# Allowed $C_{kq}$ at the Mn²⁺ site of MnO

**Lecturer:** Here is the problem. MnO is rock salt at room temperature (compiled values, T. Rudolf 2008). Put a Mn²⁺ nucleus at the origin. In the model, its six oxygen neighbours are point charges $-2e$ on the axes $\pm x,\pm y,\pm z$, at an assumed distance $d=$ 0.22 nm, acting through the vacuum permittivity. No other ions are included. An electron sits at $r=$ 0.05 nm from the nucleus.

1. Which $C_{kq}$ with $k\le 4$ does the site symmetry allow in the electron's potential energy $V$ due to these ions?
2. Find their coefficients.
3. By how much does the $k=4$ part of $V$ differ between the directions $[100]$ and $[110]$?

Convention: $C_{lm}=\sqrt{4\pi/(2l+1)}\,Y_{lm}$ with the Condon–Shortley phase. With $x=\cos\theta$ and $-l\le m\le l$,

$$C_{lm}=\sqrt{\frac{(l-m)!}{(l+m)!}}\,P_l^m(x)\,\mathrm e^{im\varphi},\qquad P_l^m=\frac{(-1)^m}{2^l\,l!}(1-x^2)^{m/2}\frac{d^{\,l+m}}{dx^{l+m}}(x^2-1)^l .$$

## Symmetries of the harmonics

**Student:** Inversion flips $z$, so the sign must be $(-1)^{l+m}$.

**Lecturer:** That is the mirror $z\to-z$. It sends $x\to-x$ and leaves $\varphi$ alone. Since $(x^2-1)^l$ is even, its derivative of order $l+m$ has parity $(-1)^{l+m}$. Inversion also sends $\varphi\to\varphi+\pi$, which adds a factor $(-1)^m$. Therefore

$$C_{lm}(\pi-\theta,\varphi)=(-1)^{l+m}C_{lm}(\theta,\varphi),\qquad C_{lm}(-\mathbf n)=(-1)^l C_{lm}(\mathbf n).$$

**Student:** And conjugation? It flips the exponent, but why should $P_l^{-m}$ match $P_l^m$?

**Lecturer:** Write $(x^2-1)^l=(x-1)^l(x+1)^l$ and apply Leibniz's rule for $m\ge0$. The derivative of order $l+m$ is

$$\sum_{t=0}^{l-m}\frac{(l+m)!\,(l!)^2}{t!\,(t+m)!\,(l-t)!\,(l-m-t)!}(x-1)^{l-m-t}(x+1)^t .$$

The derivative of order $l-m$ has the same terms, with $(l-m)!$ in place of $(l+m)!$ and an extra factor $(x^2-1)^m$. Inserting this in the definition gives

$$P_l^{-m}=(-1)^m\frac{(l-m)!}{(l+m)!}P_l^m\quad\Rightarrow\quad C_{lm}^*=(-1)^mC_{l,-m}.$$

## Values at the ions

**Student:** On the $z$ axis $C_{lm}$ is $\delta_{m0}$. Then the two axial ions add up for odd $l$ too.

**Lecturer:** Check both ends. At $x=1$ the factor $(1-x^2)^{m/2}$ removes every $m>0$, and conjugation removes $m<0$. For $m=0$, all $l$ derivatives must act on $(x-1)^l$, which gives $l!\,2^l/(2^l l!)=1$. So the value is $\delta_{m0}$ at $+z$, and by inversion it is $(-1)^l\delta_{m0}$ at $-z$. For odd $l$ the two ions cancel.

On the $x$ axis we need $x=\cos\theta=0$. The derivative there is $(l+m)!$ times the coefficient of $x^{l+m}$ in $(x^2-1)^l$. That coefficient vanishes for odd $l+m$. For even $l+m$ it is

$$(-1)^{(l-m)/2}\frac{l!}{\left(\frac{l+m}{2}\right)!\left(\frac{l-m}{2}\right)!}.$$

Use $2^l\left(\frac{l+m}{2}\right)!\left(\frac{l-m}{2}\right)!=(l+m)!!\,(l-m)!!$, with $0!!=1$. The signs combine as $(-1)^{m+(l-m)/2}=(-1)^{(l+m)/2}$, so

$$C_{lm}\!\left(\tfrac{\pi}{2},0\right)=(-1)^{(l+m)/2}\frac{\sqrt{(l+m)!\,(l-m)!}}{(l+m)!!\,(l-m)!!}\qquad(l+m\ \text{even}).$$

## Part 1: the allowed terms

**Lecturer:** For $r<d$, the Legendre expansion of the inverse distance and the addition theorem give

$$V=U\sum_{k}\left(\frac rd\right)^k\sum_q S_{kq}C_{kq}(\theta,\varphi),\quad U=\frac{2e^2}{4\pi\varepsilon_0d},\quad S_{kq}=\sum_{j=1}^6C_{kq}^*(\mathbf n_j),$$

where $\mathbf n_j$ points to ion $j$. Both charges are negative, so $U>0$.

The six ions map onto themselves under three operations. The $C_{kq}$ are linearly independent, so each operation restricts the terms separately:

- inversion requires $(-1)^k=1$, so $k$ is even;
- the mirror $z\to-z$ requires $(-1)^{k+q}=1$, so $q$ is even as well;
- a quarter turn about $z$ requires $\mathrm e^{iq\pi/2}=1$, so $q$ is a multiple of 4.

Up to $k=4$ this leaves $C_{00}$, $C_{20}$, $C_{40}$ and $C_{4,\pm4}$.

**Student:** But a cubic site has no preferred axis. $C_{20}$ prefers $z$.

**Lecturer:** These three operations do not exchange $z$ with $x$, so they cannot exclude it. The coefficient will.

## Part 2: the coefficients

**Lecturer:** For the allowed terms, the axial pair gives $2\delta_{q0}$. The four ions in the plane contribute equally, because $q$ is a multiple of 4:

$$S_{kq}=2\delta_{q0}+4\,C_{kq}\!\left(\tfrac{\pi}{2},0\right).$$

| Term | $C_{kq}(\pi/2,0)$ | $S_{kq}$ |
|---|---|---|
| $C_{00}$ | $1$ | $6$ |
| $C_{20}$ | $-1/2$ | $0$ |
| $C_{40}$ | $3/8$ | $7/2$ |
| $C_{4,\pm4}$ | $\sqrt{8!}/8!!=$ 0.5229 | 2.092 |

So your objection is met: $S_{20}=2-2=0$. The equality of $S_{44}$ and $S_{4,-4}$ agrees with conjugation, since $V$ is real and $(-1)^4=1$.

The energy scale is $U=$ 13.1 eV, and $r/d=$ 0.227. The coefficients $U(r/d)^kS_{kq}$ at this radius are therefore

- $C_{00}$: 78.5 eV;
- $C_{20}$: zero;
- $C_{40}$: 122 meV;
- $C_{4,\pm4}$: 73.1 meV each.

## Part 3: the anisotropy

**Student:** For $[110]$ you need a new special value.

**Lecturer:** Only a phase. Going from $\varphi=0$ to $\varphi=\pi/4$ leaves $C_{40}$ unchanged and multiplies $C_{4,\pm4}$ by $\mathrm e^{\pm i\pi}=-1$. The two terms $q=\pm4$ together contribute

$$2S_{44}C_{44}\!\left(\tfrac{\pi}{2},0\right)=8\,\frac{8!}{(8!!)^2}=\frac{35}{16}$$

along $[100]$, while $C_{40}$ contributes $\frac72\cdot\frac38=\frac{21}{16}$. Hence

$$V_4[100]=\frac72\,U\left(\frac rd\right)^4,\qquad V_4[110]=-\frac78\,U\left(\frac rd\right)^4,$$

$$\Delta V_4=V_4[100]-V_4[110]=\frac{35}{8}\,U\left(\frac rd\right)^4 .$$

The values are 122 meV and −30.6 meV, so $\Delta V_4=$ 153 meV. The $k=4$ energy is higher towards an oxygen ion than between two of them.

**Student:** You stopped at $k=4$. How do I know the rest doesn't spoil that?

**Lecturer:** Add the six Coulomb energies directly. With $\rho=r/d$, the full difference is

$$U\left[\frac1{1-\rho}+\frac1{1+\rho}+\frac2{\sqrt{1+\rho^2}}-\frac2{\sqrt{1+\rho^2-\sqrt2\rho}}-\frac2{\sqrt{1+\rho^2+\sqrt2\rho}}\right],$$

which is 156 meV. The constant $k=0$ cancels, $k=2$ is absent and odd $k$ are forbidden. The remaining 3.68 meV therefore comes from $k\ge6$.

Compare the $k=4$ difference $\Delta V_4$ with the full six-ion difference as the electron's distance $r$ varies, with $d$ fixed at 0.22 nm. The two curves nearly coincide at the problem's $r=$ 0.05 nm. Farther out, the full difference rises visibly above $\Delta V_4$.

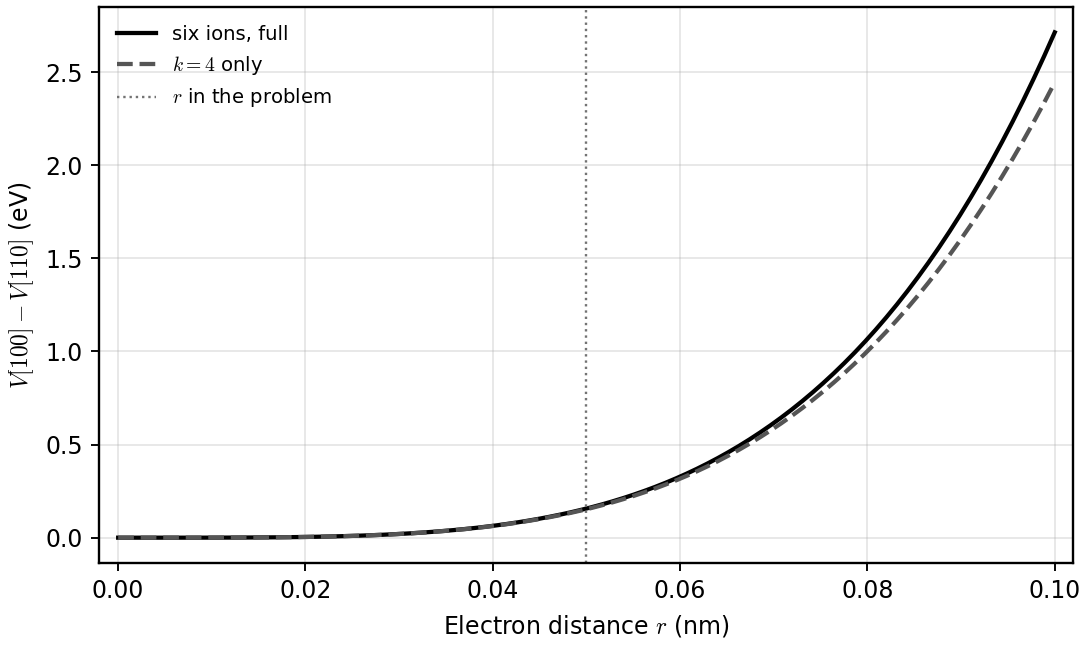

**Student:** One last objection. Odd $k$ vanish between two $d$ orbitals anyway, so what did the inversion site buy us?

**Lecturer:** It also forbids mixing of $d$ with $p$. The integrand $Y_{2m}^*C_{kq}Y_{1m'}$ has parity $(-1)^{2+k+1}=-(-1)^k$. An odd $k$ could give a nonzero integral, but the site supplies even $k$, for which the integral over the sphere is zero. This static field therefore does not couple $d$ and $p$ orbitals centred on the Mn²⁺ nucleus.